\section{Oxygen demand of carbon-balanced nitride etching}

A hydrofluorocarbon brings carbon to a nitride surface together with the fluorine that removes silicon. Nitrogen released from the film carries part of this carbon away as HCN, and added oxygen carries away the rest as CO. Conservation of atoms fixes the amount of oxygen at which no carbon is left and no oxygen is unused. This section derives that amount for a film $\mathrm{SiN}_z$ and a gas $\mathrm{CH}_x\mathrm{F}_y$, and then applies it to $\mathrm{Si_3N_4}$ in $\mathrm{CH_2F_2/O_2}$.

\subsection{Premises and conventions}

The film has the composition $\mathrm{SiN}_z$ with $z>0$, so one formula unit contains one silicon atom and $z$ nitrogen atoms on average. The etch gas has one carbon atom per molecule, $x$ hydrogen atoms and $y>0$ fluorine atoms. The following premises are used.

\begin{enumerate}
\item The film, the etch gas and $\mathrm{O_2}$ are the sources of Si, N, C, H, F and O. Ions of an inert process gas may supply energy, but they supply none of these atoms.
\item The surface is in a steady state: none of the six elements accumulates on it.
\item All fluorine leaves as $\mathrm{SiF_4}$, and all silicon leaves in this form too.
\item All nitrogen leaves as HCN.
\item The carbon not bound in HCN leaves as CO, and all oxygen leaves in this CO.
\item The hydrogen not bound in HCN leaves as $\mathrm{H_2}$.
\end{enumerate}

All amounts are counted per molecule of $\mathrm{CH}_x\mathrm{F}_y$ consumed. A molecule is consumed when its atoms end up in the listed products. A molecule that passes through the reactor without reacting does not enter the count. The required oxygen $r$ is the number of $\mathrm{O_2}$ molecules consumed per consumed molecule of etch gas when all six premises hold.

Dissociation in the plasma may split the molecules into radicals and ions before they reach the surface. This does not alter the count, because dissociation conserves the number of atoms of each element.

\subsection{The six element balances}

Let one molecule of etch gas remove $s$ formula units of film and consume $r$ molecules of $\mathrm{O_2}$. Let it produce $a$ molecules of $\mathrm{SiF_4}$, $b$ of HCN, $c$ of CO and $d$ of $\mathrm{H_2}$. The overall reaction is
\begin{equation}
\mathrm{CH}_x\mathrm{F}_y+s\,\mathrm{SiN}_z+r\,\mathrm{O_2}
\longrightarrow
a\,\mathrm{SiF_4}+b\,\mathrm{HCN}+c\,\mathrm{CO}+d\,\mathrm{H_2}.
\label{eq:overall}
\end{equation}
In a steady state, the number of atoms of each element on the left equals the number on the right. In the order F, Si, N, C, O, H this gives
\begin{equation}
\begin{array}{rclcrcl}
4a&=&y, &\qquad& s&=&a,\\
zs&=&b, &\qquad& b+c&=&1,\\
2r&=&c, &\qquad& b+2d&=&x.
\end{array}
\label{eq:balances}
\end{equation}
These are six linear equations for six unknowns. With the unknowns ordered as $(a,s,b,c,r,d)$, they read
\begin{equation}
\left(\begin{array}{cccccc}
4&0&0&0&0&0\\
-1&1&0&0&0&0\\
0&z&-1&0&0&0\\
0&0&1&1&0&0\\
0&0&0&-1&2&0\\
0&0&1&0&0&2
\end{array}\right)
\left(\begin{array}{c}a\\s\\b\\c\\r\\d\end{array}\right)
=
\left(\begin{array}{c}y\\0\\0\\1\\0\\x\end{array}\right).
\label{eq:matrix}
\end{equation}
The matrix is lower triangular, so its determinant is the product of its diagonal elements,
\begin{equation}
4\cdot 1\cdot(-1)\cdot 1\cdot 2\cdot 2=-16 .
\end{equation}
The determinant is nonzero for every $z$. The assumed products therefore determine all six amounts uniquely.

\subsection{Solution}

The triangular form allows the equations to be solved from top to bottom. The fluorine balance gives the amount of $\mathrm{SiF_4}$, and the silicon balance equates it to the amount of film removed:
\begin{equation}
a=s=\frac{y}{4}.
\label{eq:film}
\end{equation}
Each formula unit of film releases $z$ nitrogen atoms, and each of these leaves in one HCN molecule. Hence
\begin{equation}
b=zs=\frac{zy}{4}.
\label{eq:hcn}
\end{equation}
One HCN molecule contains one carbon atom. Of the single carbon atom supplied by the etch gas, the part left for CO is
\begin{equation}
c=1-b=1-\frac{zy}{4}.
\label{eq:co}
\end{equation}
One $\mathrm{O_2}$ molecule supplies oxygen for two CO molecules, so $r=c/2$ and
\begin{equation}
r=\frac{1}{2}\left(1-\frac{zy}{4}\right).
\label{eq:result}
\end{equation}
The hydrogen balance gives the remaining amount,
\begin{equation}
d=\frac{1}{2}\left(x-\frac{zy}{4}\right).
\label{eq:hydrogen}
\end{equation}

Equation~(\ref{eq:result}) is the required oxygen. Its derivative with respect to $y$ is $-z/8$. One more fluorine atom in the etch gas removes a further $1/4$ formula unit of film, which releases $z/4$ nitrogen atoms. These bind $z/4$ carbon atoms, and the demand for $\mathrm{O_2}$ falls by half that number. The hydrogen content $x$ does not appear in $r$, but it enters the condition under which the solution is physical.

\subsection{Condition for a physical solution}

The amounts in Eq.~(\ref{eq:overall}) must not be negative. From Eqs.~(\ref{eq:result}) and~(\ref{eq:hydrogen}) this requires
\begin{equation}
\frac{zy}{4}\le 1
\qquad\mbox{and}\qquad
\frac{zy}{4}\le x .
\label{eq:conditions}
\end{equation}
The first condition says that the etch gas brings enough carbon to bind all released nitrogen as HCN. The second says the same for hydrogen.

For the substituted methanes, $x+y=4$. Inserting $x=4-y$ turns the two conditions into
\begin{equation}
y\le\frac{4}{z}
\qquad\mbox{and}\qquad
y\le\frac{16}{4+z}.
\label{eq:limits}
\end{equation}
The difference of the two limits is
\begin{equation}
\frac{4}{z}-\frac{16}{4+z}=\frac{4(4-3z)}{z(4+z)} ,
\label{eq:difference}
\end{equation}
which vanishes at $z=4/3$, the composition of $\mathrm{Si_3N_4}$. Both limits then equal 3. Since both limits decrease as $z$ grows, they are at least 3 for $z\le 4/3$. The gases $\mathrm{CH_3F}$, $\mathrm{CH_2F_2}$ and $\mathrm{CHF_3}$ then satisfy Eq.~(\ref{eq:conditions}). For $z>4/3$ both limits lie below 3, and $\mathrm{CHF_3}$ cannot meet the premises: it brings too little carbon and too little hydrogen for the released nitrogen.

Nitrogen content $z$ of the film runs from 0 to 4/3 in the plot, which shows the required oxygen $r$ of Eq.~(\ref{eq:result}) for $\mathrm{CH_3F}$, $\mathrm{CH_2F_2}$ and $\mathrm{CHF_3}$, with $y=1$, 2 and 3. The three lines start from the common limit $r=1/2$ at $z=0$ and fall more steeply the more fluorine the gas contains. Only the line of $\mathrm{CHF_3}$ reaches zero, at $z=4/3$.

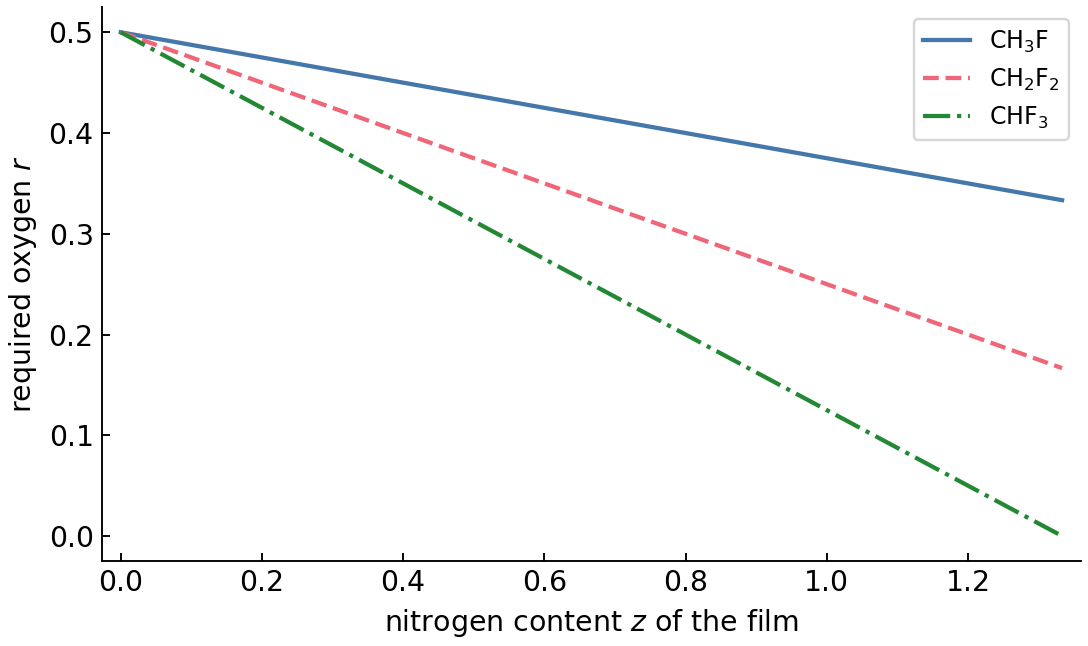

\subsection{Stoichiometric nitride}

One unit of $\mathrm{Si_3N_4}$ equals three units of $\mathrm{SiN}_{4/3}$. With $z=4/3$, Eq.~(\ref{eq:result}) becomes
\begin{equation}
r=\frac{1}{2}\left(1-\frac{y}{3}\right).
\label{eq:si3n4}
\end{equation}
For the three gases this yields
\begin{equation}
r(\mathrm{CH_3F})=\frac{1}{3},\qquad
r(\mathrm{CH_2F_2})=\frac{1}{6},\qquad
r(\mathrm{CHF_3})=0 .
\label{eq:threegases}
\end{equation}

The same result can be written per unit of $\mathrm{Si_3N_4}$. Its three silicon atoms need 12 fluorine atoms, which are supplied by $12/y$ molecules of etch gas. Multiplying $r$, $c$ and $d$ by $12/y$, with $x=4-y$, gives
\begin{equation}
\begin{array}{l}
\displaystyle \mathrm{Si_3N_4}+\frac{12}{y}\,\mathrm{CH}_{4-y}\mathrm{F}_y
+\left(\frac{6}{y}-2\right)\mathrm{O_2}\longrightarrow\\[2ex]
\displaystyle \qquad 3\,\mathrm{SiF_4}+4\,\mathrm{HCN}
+\left(\frac{12}{y}-4\right)\mathrm{CO}
+\left(\frac{24}{y}-8\right)\mathrm{H_2}.
\end{array}
\label{eq:general}
\end{equation}
For $y=1$, 2 and 3 the coefficients are integers:
\begin{equation}
\begin{array}{l}
\mathrm{Si_3N_4+12\,CH_3F+4\,O_2\longrightarrow 3\,SiF_4+4\,HCN+8\,CO+16\,H_2},\\[1ex]
\mathrm{Si_3N_4+6\,CH_2F_2+O_2\longrightarrow 3\,SiF_4+4\,HCN+2\,CO+4\,H_2},\\[1ex]
\mathrm{Si_3N_4+4\,CHF_3\longrightarrow 3\,SiF_4+4\,HCN}.
\end{array}
\label{eq:reactions}
\end{equation}
In the last reaction the four carbon atoms and the four hydrogen atoms match the four nitrogen atoms, so neither CO nor $\mathrm{H_2}$ is formed and no oxygen is required.

\subsection{Oxygen supply off balance}

Let $q$ be the number of $\mathrm{O_2}$ molecules supplied to the reaction per consumed molecule of etch gas. Suppose first that $q<r$, that all this oxygen forms CO, and that the premises on fluorine, nitrogen and hydrogen still hold. The amounts of film removed and HCN formed are then unchanged, while the carbon can no longer all leave. The carbon left behind per molecule of etch gas is
\begin{equation}
\kappa=1-\frac{zy}{4}-2q=2(r-q).
\label{eq:left}
\end{equation}
Each missing $\mathrm{O_2}$ molecule thus leaves two carbon atoms. If instead $q>r$ and the carbon products are unchanged, $q-r$ molecules of $\mathrm{O_2}$ per molecule of etch gas find no carbon to bind.

\subsection{Dependence on the assumed products}

The value of $r$ belongs to the listed products. To see how it changes with them, let a fraction $\eta$ of the fluorine leave as HF instead of $\mathrm{SiF_4}$, and let a fraction $\gamma$ of the carbon outside HCN leave as $\mathrm{CO_2}$ instead of CO. Both fractions lie between 0 and 1.

The fluorine available for $\mathrm{SiF_4}$ is $(1-\eta)y$. The film removed is therefore $(1-\eta)y/4$, and the HCN formed is $z(1-\eta)y/4$. The remaining carbon, $1-z(1-\eta)y/4$, needs on average $(1-\gamma)+2\gamma=1+\gamma$ oxygen atoms per carbon atom. Hence
\begin{equation}
r_{\eta\gamma}=\frac{1+\gamma}{2}\left[1-\frac{z(1-\eta)y}{4}\right].
\label{eq:modified}
\end{equation}
The hydrogen left for $\mathrm{H_2}$ is now $x-\eta y-z(1-\eta)y/4$, and it must not be negative. Setting $\eta=\gamma=0$ recovers Eq.~(\ref{eq:result}).

For $\mathrm{CH_2F_2}$ on $\mathrm{Si_3N_4}$, Eq.~(\ref{eq:modified}) reduces to
\begin{equation}
r_{\eta\gamma}=\frac{(1+\gamma)(1+2\eta)}{6},
\label{eq:modifiedch2f2}
\end{equation}
and the hydrogen left is $4(1-\eta)/3$, which is not negative. Both changes raise the oxygen demand. HF formation does so because less film is removed per molecule of etch gas, so less nitrogen is released to carry carbon away. $\mathrm{CO_2}$ formation does so because each carbon atom then takes two oxygen atoms.

\subsection{From consumption to gas flow}

Let $Q_{\mathrm f}$ and $Q_{\mathrm O}$ be the molecular flows of etch gas and $\mathrm{O_2}$ into the reactor. Let $u_{\mathrm f}$ and $u_{\mathrm O}$ be the fractions of these flows that are consumed in the reaction. The rest of each gas leaves with its elemental composition unchanged and contributes nothing to the balance. The consumed flows are $u_{\mathrm f}Q_{\mathrm f}$ and $u_{\mathrm O}Q_{\mathrm O}$, and their ratio must be $r$. The carbon-balanced feed is therefore
\begin{equation}
\frac{Q_{\mathrm O}}{Q_{\mathrm f}}=r\,\frac{u_{\mathrm f}}{u_{\mathrm O}}.
\label{eq:feed}
\end{equation}
The feed ratio equals $r$ when the two gases are used to the same fraction.

\subsection{Illustration: a nitride film in $\mathrm{CH_2F_2/O_2}$}

Consider a model film of composition $\mathrm{Si_3N_4}$ with an assumed mass density $\rho=3.0$~g/cm$^3$. It covers a wafer of diameter $D=300$~mm without a mask, and a thickness $\ell=100$~nm is removed uniformly in one minute. The film is the sole place of reaction, and the six premises hold.

With atomic masses $m_{\mathrm{Si}}=28.085$~amu and $m_{\mathrm N}=14.007$~amu, the number density of $\mathrm{Si_3N_4}$ units is
\begin{equation}
n=\frac{\rho}{3m_{\mathrm{Si}}+4m_{\mathrm N}}=12.9\ \mathrm{nm^{-3}} .
\end{equation}
The number of units removed is $N=\pi D^2\ell n/4$. By the second reaction in Eq.~(\ref{eq:reactions}), they consume $6N$ molecules of $\mathrm{CH_2F_2}$ and $N$ molecules of $\mathrm{O_2}$.

Gas amounts are stated as ideal-gas volumes at $T_0=273.15$~K and $p_0=1$~atm, where one molecule takes the volume $k_{\mathrm B}T_0/p_0$. A volume of 1~cm$^3$ per minute under these conditions is a flow of 1~sccm. The consumed flows are
\begin{equation}
\begin{array}{rcl}
u_{\mathrm f}Q_{\mathrm f}&=&\displaystyle\frac{6Nk_{\mathrm B}T_0}{p_0\cdot 1\,\mathrm{min}}
=20.3\ \mathrm{sccm},\\[2.5ex]
u_{\mathrm O}Q_{\mathrm O}&=&\displaystyle\frac{Nk_{\mathrm B}T_0}{p_0\cdot 1\,\mathrm{min}}
=3.39\ \mathrm{sccm}.
\end{array}
\end{equation}
Their ratio is $r=1/6$. With assumed consumed fractions $u_{\mathrm f}=0.4$ and $u_{\mathrm O}=0.5$, the flows to be fed are
\begin{equation}
Q_{\mathrm f}=50.8\ \mathrm{sccm},\qquad
Q_{\mathrm O}=6.78\ \mathrm{sccm},
\end{equation}
and the feed ratio is $Q_{\mathrm O}/Q_{\mathrm f}=0.133$.

Now let the consumed oxygen fall short of its balanced amount by a fraction $\delta=0.1$, under the premises of Eq.~(\ref{eq:left}) and with the same thickness removed. Then $q=(1-\delta)r$ and $\kappa=2\delta r=\delta/3$. Six molecules of $\mathrm{CH_2F_2}$ are consumed per unit of $\mathrm{Si_3N_4}$, so $2\delta$ carbon atoms remain per unit. In one minute the carbon left per area is
\begin{equation}
2\delta n\ell=258\ \mathrm{nm^{-2}} .
\end{equation}
These flows and this carbon density are results of the model film with its assumed density and consumed fractions. The consumption ratio of one $\mathrm{O_2}$ to six $\mathrm{CH_2F_2}$ follows from the composition of the film, the etch gas and the products, and does not depend on those assumed values.